# Subthreshold swing of a thin-body Schottky-barrier transistor

## 1. Model and result

**Device.** Carbon-nanotube channel, Ti source and drain contacts, gate acting through thin HfO$_2$. The model keeps the electron branch. Its lengths and barrier height are assumed, so the numbers below belong to the model.

**Conventions.**

- Energies are measured from the source Fermi level. The elementary charge is $q>0$.
- $x$ runs from the source contact edge into the channel.
- The drain voltage is $V_D>0$, so the drain Fermi level lies at $-qV_D$.
- The swing is
$$S=\frac{dV_G}{d\log_{10}I}=\ln 10\left(\frac{d\ln I}{dV_G}\right)^{-1}.$$

**Band profile.** With channel band edge $E_{ch}$, contact barrier $\Phi_B$ and screening length $\lambda$,
$$E_C(x)=E_{ch}+(\Phi_B-E_{ch})\,e^{-x/\lambda}.\tag{1}$$
The barrier is pinned: $\Phi_B$ does not depend on $V_G$. The channel is long, $L/\lambda\to\infty$ and $L/d\to\infty$, so the two contact regions do not overlap.

**Gate control.** Let $V_F$ be the gate voltage at which $E_{ch}=\Phi_B$, and $V=V_G-V_F$. Ideal control means
$$E_{ch}=\Phi_B-qV.\tag{2}$$
The case treated is $V>0$: the channel band lies below the contact barrier.

**Tunnelling rule.** An electron crosses a forbidden stretch with probability 1 if the stretch is no longer than $d$, and with probability 0 if it is longer. The distance $d$ depends neither on energy nor on $V_G$.

**Abbreviations.**
$$a=\frac d\lambda,\qquad \eta=1-e^{-a},\qquad S_0=\frac{k_BT}{q}\ln 10 .$$

**Result.** In the subthreshold limit, where the lowest transmitted energy lies far above the source Fermi level on the scale $k_BT$,
$$\boxed{S=\frac{k_BT}{q}\,\frac{\ln 10}{1-e^{-d/\lambda}}=\frac{S_0}{\eta}}\tag{3}$$

**Numbers.** Take $T=$ 300 K, an assumed $\lambda=$ 4 nm, an assumed $d=$ 3 nm and an assumed $\Phi_B=$ 0.3 eV. Then $a=$ 0.750, $\eta=$ 0.528, $S_0=$ 59.5 mV per decade and $S=$ 113 mV per decade.

## 2. First derivation: energy filter and Landauer integral

Plan: find which energies pass, integrate the current over them, differentiate.

### Step 1. Source threshold

An electron with $E_{ch}<E<\Phi_B$ enters a forbidden stretch at $x=0$ and leaves it where $E_C(x_E)=E$. From (1),
$$x_E=\lambda\ln\frac{\Phi_B-E_{ch}}{E-E_{ch}} .$$
The length $x_E$ falls as $E$ rises. The rule $x_E\le d$ therefore becomes $E\ge E^*$, with
$$E^*=E_{ch}+(\Phi_B-E_{ch})e^{-a}.$$
Insert (2):
$$E^*=\Phi_B-qV+qVe^{-a}=\Phi_B-\eta\,qV.\tag{4}$$

The remaining energies:

- $E\ge\Phi_B$: no forbidden stretch at the source, so the electron passes.
- $E<E_{ch}$: the whole long channel is forbidden, so the electron is stopped.

The source filter is a step at $E^*$. Its gate dependence is
$$\frac{dE^*}{dV_G}=-\eta q.\tag{5}$$

### Step 2. The drain contact adds no higher threshold

Let $y$ be the distance from the drain. The drain barrier is pinned to the drain Fermi level, so
$$E_C(y)=E_{ch}+(\Phi_B-qV_D-E_{ch})e^{-y/\lambda}.$$

- Bracket positive: the argument of Step 1 gives the threshold $E^*-qV_De^{-a}$, which is below $E^*$.
- Bracket zero or negative: the band near the drain nowhere exceeds $E_{ch}$, and $E_{ch}<E^*$.

In both cases every electron with $E\ge E^*$ reaches the drain. The transmission of the device is $\Theta(E-E^*)$.

### Step 3. Current

Let $g$ be the number of conducting modes, spin included. The Landauer formula for elastic transport gives
$$I=\frac{gq}{h}\int_{E^*}^{\infty}\left[f(E)-f(E+qV_D)\right]dE,\qquad f(E)=\frac1{1+e^{E/k_BT}} .$$
Set $u=E^*/k_BT$ and $v=qV_D/k_BT$. Since
$$\frac{d}{ds}\left[-\ln(1+e^{-s})\right]=\frac{1}{1+e^{s}},$$
the integral is elementary:
$$I=\frac{gq\,k_BT}{h}\,\Lambda(u),\qquad \Lambda(u)=\ln(1+e^{-u})-\ln(1+e^{-u-v}).\tag{6}$$

### Step 4. Swing at finite threshold

At fixed $V_D$ the gate enters (6) through $u$. From (5), $du/dV_G=-\eta q/k_BT$. Hence
$$\frac{d\ln I}{dV_G}=\frac{\eta q}{k_BT}\,\frac{-\Lambda'(u)}{\Lambda(u)},\qquad -\Lambda'(u)=\frac1{1+e^u}-\frac1{1+e^{u+v}},$$
and
$$S=\frac{S_0}{\eta}\,\rho(u),\qquad \rho(u)=\frac{\Lambda(u)}{-\Lambda'(u)}.\tag{7}$$

### Step 5. Subthreshold limit

Put $z=e^{-u}$ and $r=e^{-v}$, with $0<r<1$. Expand in $z$:
$$\Lambda=(1-r)z-\tfrac12(1-r^2)z^2+O(z^3),$$
$$-\Lambda'=(1-r)z-(1-r^2)z^2+O(z^3).$$
The quotient is
$$\rho=1+\tfrac12(1+r)z+O(z^2).\tag{8}$$
For $E^*/k_BT\to\infty$ at fixed $V_D>0$, $z\to0$ and $\rho\to1$. Equation (7) becomes (3). ∎

### Worked values

With $V_D=$ 0.3 V, equations (2), (4) and (7) give:

| $V$ (V) | $E_{ch}$ (eV) | $E^*$ (eV) | $\rho-1$ | $S$ (mV per decade) |
|---|---|---|---|---|
| 0.1 | 0.200 | 0.247 | 3.5 × 10⁻⁵ | 112.82 |
| 0.2 | 0.100 | 0.194 | 2.7 × 10⁻⁴ | 112.85 |
| 0.25 | 0.0500 | 0.168 | 7.5 × 10⁻⁴ | 112.90 |

In each row $\rho-1$ is below 1/1000, and (3) holds to that relative accuracy within the model.

## 3. Second derivation: image charge, reciprocity and injected flux

Plan: place a test charge at $x=d$, find the share of its image charge that sits on the gate, and convert that share into the gate's leverage on the injected current. Neither the profile (1) nor the threshold formula (4) is used.

### Step 1. Screening equation

Let $\psi(x)$ be the electrostatic potential of the body, so that $E_C=\text{const}-q\psi$. Let $c_g$ be the gate capacitance per length through the HfO$_2$. Let $-K\psi'$ be the displacement flux along the body, with constant $K$. Gauss's law for a slice reads
$$-K\psi''+c_g(\psi-V_G)=\rho_f(x),\qquad \lambda=\sqrt{K/c_g}.\tag{9}$$
Here $\rho_f$ is the fixed charge per length, with any constant gate offset absorbed in it. It does not depend on $V_G$. Mobile charge is left out. The contact holds $\psi(0)$ fixed.

### Step 2. Image charge of a test charge

Ground gate and contact, remove $\rho_f$, and put a charge $Q$ at $x=d$. The potential $w$ obeys
$$-Kw''+c_gw=Q\,\delta(x-d),\qquad w(0)=0,\quad w(\infty)=0.\tag{10}$$
The solution is
$$w(x)=\frac{Q}{2c_g\lambda}\left[e^{-|x-d|/\lambda}-e^{-(x+d)/\lambda}\right].$$
Check:

- Away from $d$, each exponential satisfies $\lambda^2w''=w$.
- At $x=0$ the two terms cancel.
- At $x=d$ the slope drops by $Q/(c_g\lambda^2)=Q/K$, as the delta function demands.

The charge induced on the gate is
$$Q_g=-c_g\int_0^\infty w\,dx=-\frac{Q}{2\lambda}\left[\lambda(2-e^{-a})-\lambda e^{-a}\right]=-Q(1-e^{-a})=-\eta Q.\tag{11}$$
The charge induced on the contact is
$$Q_c=-Kw'(0)=-Qe^{-a}.$$
The two add up to $-Q$. In the model the gate carries 52.8 percent of the image charge and the contact 47.2 percent.

### Step 3. Reciprocity

Now remove the test charge and change the gate voltage by $\delta V_G$. The fixed charge cancels from the difference of the two states. The response $s(x)=\delta\psi(x)$ obeys
$$-Ks''+c_g(s-\delta V_G)=0,\qquad s(0)=0,\quad s\ \text{bounded}.\tag{12}$$
Multiply (12) by $w$ and (10) by $s$, subtract, and integrate from 0 to $\infty$:
$$-K\left[ws'-sw'\right]_0^\infty-c_g\,\delta V_G\int_0^\infty w\,dx=-Q\,s(d).$$
The boundary term vanishes: $w$ and $s$ are zero at the contact, while $w$ and $w'$ decay far away and $s$ and $s'$ stay bounded. With (11),
$$s(d)=-\frac{Q_g}{Q}\,\delta V_G=\eta\,\delta V_G .$$
The band edge at $x=d$ moves by
$$\delta E_C(d)=-\eta q\,\delta V_G.\tag{13}$$
The same argument at a point far from the contact gives $s=\delta V_G$. Ideal gate control of the channel thus follows from (9).

### Step 4. Flux through the plane $x=d$

Let the band fall monotonically from the contact into the channel.

- An electron with $E\ge E_C(d)$ leaves the forbidden stretch at or before $x=d$. The barrier is transparent to it.
- An electron with $E<E_C(d)$ would leave the stretch beyond $x=d$. It is stopped.

The source therefore fills all right-moving states at $x=d$. Take Boltzmann occupation $e^{-E/k_BT}$. Beyond $x=d$ let electrons travel to the drain without reflection, and let the drain return none. For a wave number $k>0$ the velocity is $\hbar^{-1}dE/dk$, and
$$I=gq\int_0^\infty\frac{dk}{2\pi}\,\frac1\hbar\frac{dE}{dk}\,e^{-E/k_BT}.$$
Let $E$ rise monotonically with $k$ from $E_C(d)$ to infinity. The velocity then cancels the density of states:
$$I=\frac{gq}{h}\int_{E_C(d)}^\infty e^{-E/k_BT}dE=\frac{gq\,k_BT}{h}\,e^{-E_C(d)/k_BT}.\tag{14}$$
The prefactor contains neither the dispersion nor $V_G$.

### Step 5. Swing

From (14) and (13),
$$\delta\ln I=-\frac{\delta E_C(d)}{k_BT}=\frac{\eta q}{k_BT}\,\delta V_G .$$
Therefore
$$S=\frac{k_BT\ln10}{\eta q}=\frac{k_BT}{q}\,\frac{\ln10}{1-e^{-d/\lambda}} ,$$
which is (3). ∎

By (11), $\eta q$ is the magnitude of the charge that an electron at $x=d$ induces on the gate. The swing is $k_BT\ln10$ divided by that charge.

## 4. Consequences

**Limits.** For $d/\lambda\to\infty$, $S\to S_0$. For $d/\lambda\to0$, $\eta/a\to1$ and $S$ approaches $S_0\lambda/d$. For finite $a>0$, $0<\eta<1$, so $S>S_0$.

Step 5 of either derivation ends in (3), plotted here against the screening length $\lambda$ at fixed $d=$ 3 nm and $T=$ 300 K. For small $\lambda$ the swing levels off at $S_0$, and for large $\lambda$ it approaches $S_0\lambda/d$ from above.

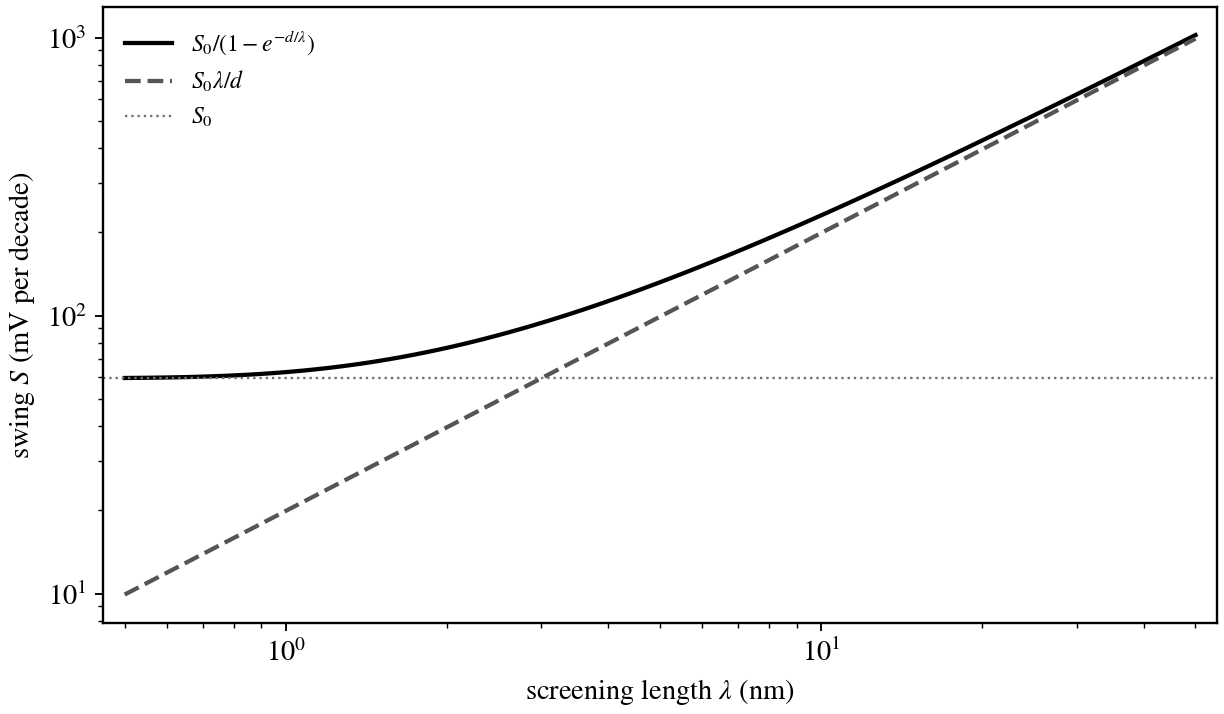

**Change of slope at $V=0$.** For $V<0$ the band rises from $\Phi_B$ to $E_{ch}$. An electron below $E_{ch}$ meets a forbidden stretch that grows with $L$, so it is stopped in the long-channel limit. The threshold is $E_{ch}$ itself, which moves by $-q\,\delta V_G$. For $E_{ch}\gg k_BT$ the swing is $S_0$. As $V_G$ passes $V_F$ in subthreshold, $S$ steps from $S_0$ to $S_0/\eta$, here by a factor of 1.90.

**Sensitivity to screening.** At fixed $d$ and $T$,
$$\frac{d\ln S}{d\ln\lambda}=\frac{a}{e^a-1}.$$
The model value is 0.671.

**Screening length for a target swing.** Solve (3) for $\lambda$, with $S>S_0$:
$$\lambda=\frac{d}{-\ln(1-S_0/S)} .$$
A target of 80 mV per decade at the same $d$ and $T$ requires $\lambda=$ 2.20 nm. At fixed $K$, (9) gives $c_g\propto\lambda^{-2}$, so the gate capacitance per length must grow by a factor of 3.30.

**What a swing determines.** At known $T$, (3) fixes the ratio $d/\lambda$. A common scaling of $d$ and $\lambda$ leaves $S$ unchanged.

## 5. What each route assumes

**Both routes**

- A sharp tunnelling rule, with $d$ independent of energy and gate voltage.
- A contact potential that does not move with the gate.
- A constant $\lambda$ and a long channel.
- Electron current alone, with no scattering that changes an electron's energy or turns it back.
- A threshold far above the source Fermi level on the scale $k_BT$.

**Where they differ**

| Point | First derivation | Second derivation |
|---|---|---|
| Band profile | the exponential (1) | monotonic fall from the contact |
| Electrostatics | ideal control (2) as a premise | linear equation (9), fixed charge independent of $V_G$, no mobile charge |
| Occupation | Fermi function, then the limit $E^*/k_BT\to\infty$ | Boltzmann factor from the start |
| Drain | pinned contact, any fixed $V_D>0$ | absorbs all arriving electrons, returns none |
| Transport | Landauer formula with a step transmission | phase-space flux with a monotonic dispersion |

**What the differences yield**

- The first route gives the correction factor $\rho$ in (7) at finite $E^*/k_BT$.
- The first route also covers imperfect gate control. If $dE_{ch}/dV_G=-mq$ with constant $0<m\le1$, then $dE^*/dV_G=-m\eta q$ and $S=S_0/(m\eta)$.
- The second route admits a fixed charge that varies along the tube, as long as the band still falls monotonically. Such charge shifts $E_C(d)$ but cancels from (12), so it leaves $S$ unchanged.
- For uniform $\rho_f$, the bounded solution of (9) is the exponential profile (1). The two descriptions of the band then coincide.